# Capacitance-voltage profiling and its Debye-length correction

A reverse-biased Schottky diode is a parallel-plate capacitor whose second plate is the edge of the electron population. Moving that edge with the bias scans the layer. The derivation below shows what density the scan returns, how the donor density follows from it, and how a doping step is broadened.

## 1. Premises and conventions

The metal contact of area $A$ lies at $x=0$, and the n-type layer fills $x>0$. $V_R>0$ denotes reverse bias, $q>0$ the elementary charge, and $\varepsilon$ the permittivity of the semiconductor (relative value times $\varepsilon_0$). The premises are:

1. The problem is one-dimensional, and all donors, of density $N_D(x)$, are ionised. Holes, traps and series resistance are left out.
2. Electrons follow the bias and the test signal quasi-statically. Their quasi-Fermi level is flat in the layer, and they obey Boltzmann statistics and the Einstein relation.
3. The barrier height does not depend on bias. The edge lies many Debye lengths from the contact, and the electron density at the contact is dropped.

Two electron densities are needed. The density at bias $V_R$ is $n(x)$. The *undisturbed* density $n_0(x)$ is the one the layer has when the field at the contact is zero. Let $\phi(x)$ be the amount by which the bias and the barrier lower the electrostatic potential below its undisturbed course, with $\phi\to0$ deep in the layer. Then

$$n=n_0\,e^{-q\phi/kT},\qquad \phi''=\frac{q}{\varepsilon}\,(n_0-n),\qquad \phi(0)=V_R+\text{const}.$$

The second relation is the difference of two Poisson equations, in which the donor charge cancels.

## 2. What the capacitance measures

Let $Q$ be the positive space charge per area in the layer. Integrating $\phi''$ once, and $x\phi''$ once, gives

$$Q=q\int_0^\infty (n_0-n)\,dx,\qquad \phi(0)=\frac{q}{\varepsilon}\int_0^\infty x\,(n_0-n)\,dx .$$

The capacitance is $C=A\,dQ/dV_R$. The depth defined by $W=\varepsilon A/C$ is therefore

$$W=\varepsilon\frac{dV_R}{dQ}=\frac{\int x\,dn\,dx}{\int dn\,dx},$$

where $dn$ is the change of electron density at $x$ caused by the bias step. $W$ is the centroid of the electrons removed by that step.

Now insert $1/C^2=W^2/(\varepsilon A)^2$ and $dV_R=W\,dQ/\varepsilon$:

$$\frac{d(1/C^2)}{dV_R}=\frac{2W}{\varepsilon^2A^2}\frac{dW}{dV_R}=\frac{2}{\varepsilon A^2}\frac{dW}{dQ}.$$

The apparent density is defined by the left-hand form below, and the last equation turns it into the right-hand form:

$$\hat n(W)=\frac{2}{q\varepsilon A^2\,d(1/C^2)/dV_R}=\frac1q\frac{dQ}{dW}.$$

Thus $q\,\hat n\,dW$ is the charge uncovered while the centroid moves by $dW$. No sharp depletion edge has been assumed so far.

## 3. From electrons to donors

In the undisturbed layer the electron current vanishes, so drift balances diffusion. With the Einstein relation the built-in field is

$$E_0=-\frac{kT}{q}\frac{d\ln n_0}{dx}.$$

Gauss's law, $dE_0/dx=q(N_D-n_0)/\varepsilon$, then gives

$$N_D=n_0-\frac{\varepsilon kT}{q^2}\frac{d^2\ln n_0}{dx^2}.$$

The donor density follows from the electron density by differentiation. It remains to connect $\hat n$ with $n_0$.

## 4. Why the apparent profile follows the electrons

**An equivalent sharp edge.** Define a depth $X$ by requiring that complete removal of the electrons from $0$ to $X$ uncovers the actual charge:

$$Q=q\int_0^X n_0\,dx,\qquad dQ=q\,n_0(X)\,dX.$$

The potential drop of this sharp-edge arrangement is $(q/\varepsilon)\int_0^X x\,n_0\,dx$. The actual edge is diffuse, so the actual drop differs by an offset $\Delta(X)$:

$$\phi(0)=\frac q\varepsilon\int_0^X x\,n_0\,dx+\Delta(X).$$

Differentiation with respect to $Q$ yields

$$W=\varepsilon\frac{d\phi(0)}{dQ}=X+\frac{\varepsilon}{q\,n_0(X)}\frac{d\Delta}{dX}.$$

If $\Delta$ is constant, then $W=X$ and $\hat n(W)=n_0(W)$.

**Uniform layer.** Multiply $\phi''=(qn_0/\varepsilon)(1-e^{-q\phi/kT})$ by $\phi'$ and integrate from deep in the layer:

$$\frac{\phi'^2}{2}=\frac{qn_0}{\varepsilon}\left[\phi-\frac{kT}{q}\left(1-e^{-q\phi/kT}\right)\right].$$

At the contact $\phi'=-Q/\varepsilon$, and the exponential is dropped by premise 3. Hence

$$\phi(0)=\frac{Q^2}{2\varepsilon q n_0}+\frac{kT}{q}.$$

The first term is the sharp-edge drop, so $\Delta=kT/q$. This value contains neither the bias nor the density.

**Slowly varying layer.** Define the Debye length and let $n_0$ vary smoothly over a length $w$:

$$L_D=\sqrt{\frac{\varepsilon kT}{q^2n_0}},\qquad L_D\ll w,\qquad \frac{d^m n_0}{dx^m}=O\!\left(\frac{n_0}{w^m}\right).$$

In the variables $\xi=(x-X)/L_D(X)$ and $v=q\phi/kT$ the equation reads

$$v''=\nu(\xi)\,(1-e^{-v}),\qquad \nu=\frac{n_0(x)}{n_0(X)}=1+a\,\xi+\dots,\qquad a=\frac{L_D n_0'}{n_0}=O(L_D/w).$$

The solution can be expanded in these small coefficients. At fixed charge, a perturbation $\eta$ without a source would obey $\eta''=\nu e^{-v}\eta$ with zero slope at the contact and decay in the depth. Multiplying by $\eta$ and integrating gives $\int(\eta'^2+\nu e^{-v}\eta^2)\,d\xi=0$, hence $\eta=0$, so each order is determined uniquely. The sharp-edge drop already contains the contribution of the emptied region. The offset therefore comes from the edge region and depends on the local coefficients:

$$\Delta=\frac{kT}{q}\left[1+\beta a+O(L_D^2/w^2)\right],$$

with $\beta$ a pure number. The leading term is constant, so $d\Delta/dX=(kT/q)\,O(L_D/w^2)$, and

$$W-X=O(L_D^3/w^2),\qquad \frac{dW}{dX}=1+O(L_D^3/w^3).$$

Since $\hat n=(1/q)\,dQ/dW=n_0(X)/(dW/dX)$,

$$\hat n(W)=n_0(W)\left[1+O(L_D^3/w^3)\right].$$

The donor correction of section 3 is of relative order $L_D^2/w^2$, one order larger in the expansion. Replacing $n_0$ by $\hat n$ is therefore consistent:

$$\boxed{N_D(W)=\hat n(W)-\frac{\varepsilon kT}{q^2}\frac{d^2\ln\hat n}{dW^2}}$$

with a remainder of relative order $L_D^3/w^3$.

## 5. How a doping step is smeared

A sharp step violates $L_D\ll w$ and needs its own calculation. Let the donor density rise at $x_s$ from $N_1$ to $N_1(1+\delta)$ with $|\delta|\ll1$, and keep terms of first order in $\delta$. In this section $L_D$ is taken at $N_1$, $\xi=x/L_D$ is counted from the contact, and $v$ is defined by $n=N_1e^{-v}$. Poisson's equation becomes

$$v''=1+\delta\,\Theta(\xi-\xi_s)-e^{-v},$$

with $\Theta$ the unit step. The scaled charge is $s=Q/(qN_1L_D)=-v'(0)$, and $W/L_D=dv(0)/ds$.

**Without the step.** Let $v_0$ be the solution for $\delta=0$ and $g=-v_0'$. The first integral is $g^2/2=v_0-1+e^{-v_0}$, so $v_0(0)=s^2/2+1$. A change of charge shifts the solution as a whole, so $v_0$ and $g$ depend on $y=s-\xi$ alone, with

$$\frac{dv_0}{dy}=g,\qquad \frac{dg}{dy}=p(y)=1-e^{-v_0}.$$

Here $p$ is the emptied fraction of the electrons. It rises from 0 in the depth to 1 near the contact.

**First order.** Put $v=v_0+\delta\,\eta$ at fixed charge, so that $\eta'(0)=0$. Then

$$\eta''=e^{-v_0}\eta+\Theta(\xi-\xi_s),\qquad g''=e^{-v_0}g .$$

Multiply the first equation by $g$, the second by $\eta$, subtract and integrate over the layer. With $g'(0)=-1$ the boundary terms leave $-\eta(0)$, hence

$$\eta(0)=-\int_{\xi_s}^\infty g\,d\xi=-v_0(\xi_s).$$

The contact potential is $v(0)=s^2/2+1-\delta\,v_0(\xi_s)$. One derivative with respect to $s$ gives $W/L_D=s-\delta\,g(s-\xi_s)$. The apparent density is $\hat n=N_1\,ds/d(W/L_D)$, so to first order

$$\hat n(W)=N_1+\delta N_1\;p\!\left(\frac{W-x_s}{L_D}\right).$$

The sharp step appears as the shape of the diffuse electron edge.

**Width.** The transition is described by the weight $p'(y)=g''(y)$, whose integral is 1. For large $y$, $g\to y$ and $v_0\to y^2/2+1$. Integration by parts gives

$$\int y\,g''\,dy=\big[y g'-g\big]=0,\qquad \int y^2g''\,dy=\big[y^2g'-2yg+2v_0\big]=2 .$$

The apparent step is centred at $x_s$ and has the rms width $\sqrt2\,L_D$. The undisturbed electrons have the same centre and rms width: linearising section 3 gives $n_1-L_D^2n_1''=\delta N_1\Theta(x-x_s)$ for $n_1=n_0-N_1$. The derivative of $n_1$ is therefore proportional to $e^{-|x-x_s|/L_D}/(2L_D)$, whose variance is $2L_D^2$.

The rise from one tenth to nine tenths of the apparent step takes the distance

$$\ell=L_D\int_{\ln(10/9)}^{\ln 10}\frac{dv}{\sqrt{2(v-1+e^{-v})}},$$

because $dy=dv_0/g$ and $p=1-e^{-v_0}$. Since $p$ is a smooth function, the boxed correction applied to it returns a smooth curve and does not restore the jump.

The scaled distance from the step, $(x-x_s)/L_D$, is varied in the plot, which compares the donor density, the undisturbed electron density and the apparent density to first order in $\delta$, with $L_D$ fixed at its value for $N_1$. Both electron curves spread the jump over several Debye lengths. They differ in shape: on the deep side the apparent density settles on the upper plateau sooner than the undisturbed electrons do.

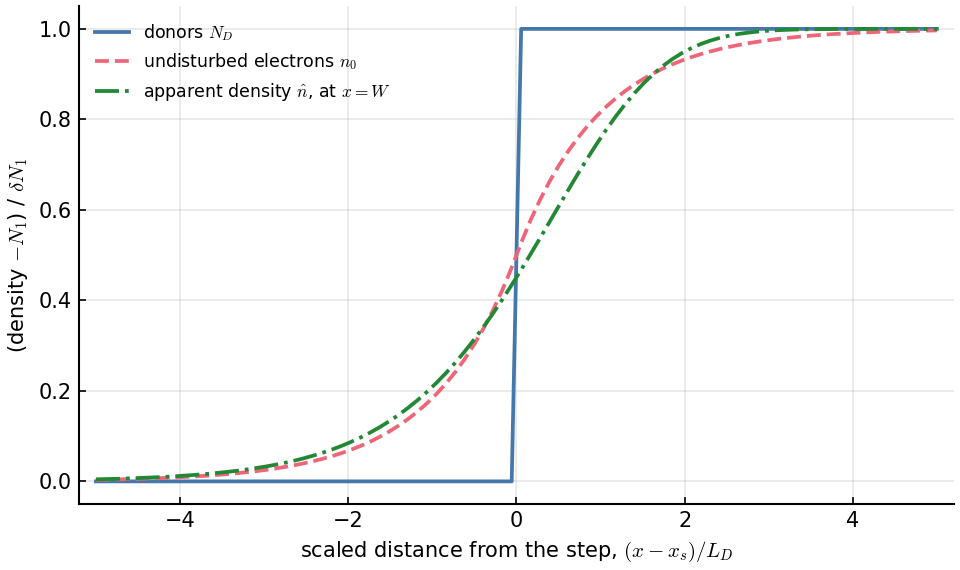

## 6. Numerical illustration: Au on n-type Si epi

Take an Au Schottky diode of area 0.5 mm² at 300 K on an n-Si epitaxial layer with a plateau density $N_1=$ 10¹⁶ cm⁻³. The relative permittivity of Si is 11.7 (compiled value at 300 K, Ioffe Institute). The Au contact enters through the constant in $\phi(0)$, which drops out of the profile.

At the plateau density the Debye length is $L_D=$ 40.9 nm. A weak sharp step would appear with an rms width of 57.8 nm and a rise distance $\ell=$ 141 nm.

Suppose the apparent profile rises with depth and is fitted by the model

$$\hat n(W)=N_1\exp\{b\,[1+\tanh((W-W_m)/w)]\},\qquad b=\tfrac12\ln\rho,$$

with an assumed density ratio $\rho=$ 2, an assumed midpoint $W_m=$ 600 nm and an assumed transition length $w=$ 150 nm. With $t=\tanh((W-W_m)/w)$, two derivatives of $\ln\hat n$ turn the boxed formula into

$$N_D=\hat n+\frac{\varepsilon kT}{q^2}\,\frac{2b\,t\,(1-t^2)}{w^2}.$$

For three depths, $C=\varepsilon A/W$ and the formulas above give:

| $W$ (nm) | $C$ (pF) | $d(1/C^2)/dV_R$ (pF⁻² V⁻¹) | $\hat n$ (cm⁻³) | $N_D$ (cm⁻³) |
|---|---|---|---|---|
| 500 | 104 | 4.17 × 10⁻⁵ | 1.16 × 10¹⁶ | 1.14 × 10¹⁶ |
| 600 | 86.3 | 3.41 × 10⁻⁵ | 1.41 × 10¹⁶ | 1.41 × 10¹⁶ |
| 700 | 74.0 | 2.78 × 10⁻⁵ | 1.73 × 10¹⁶ | 1.75 × 10¹⁶ |

The bias change needed to scan from the first depth to the last follows from $dV_R=(q/\varepsilon)\,W\hat n\,dW$ and is 2.68 V.

The correction lowers the density on the shallow side by 1.7 % and raises it on the deep side by 1.1 %. The modelled donor profile is therefore steeper between these depths than the apparent one. At the midpoint the curvature of $\ln\hat n$ vanishes, and the two densities coincide. The expansion parameter at the plateau density is $L_D/w=$ 0.273. The correction scales with its square, 0.0743, and the remainder with its cube, 0.0202.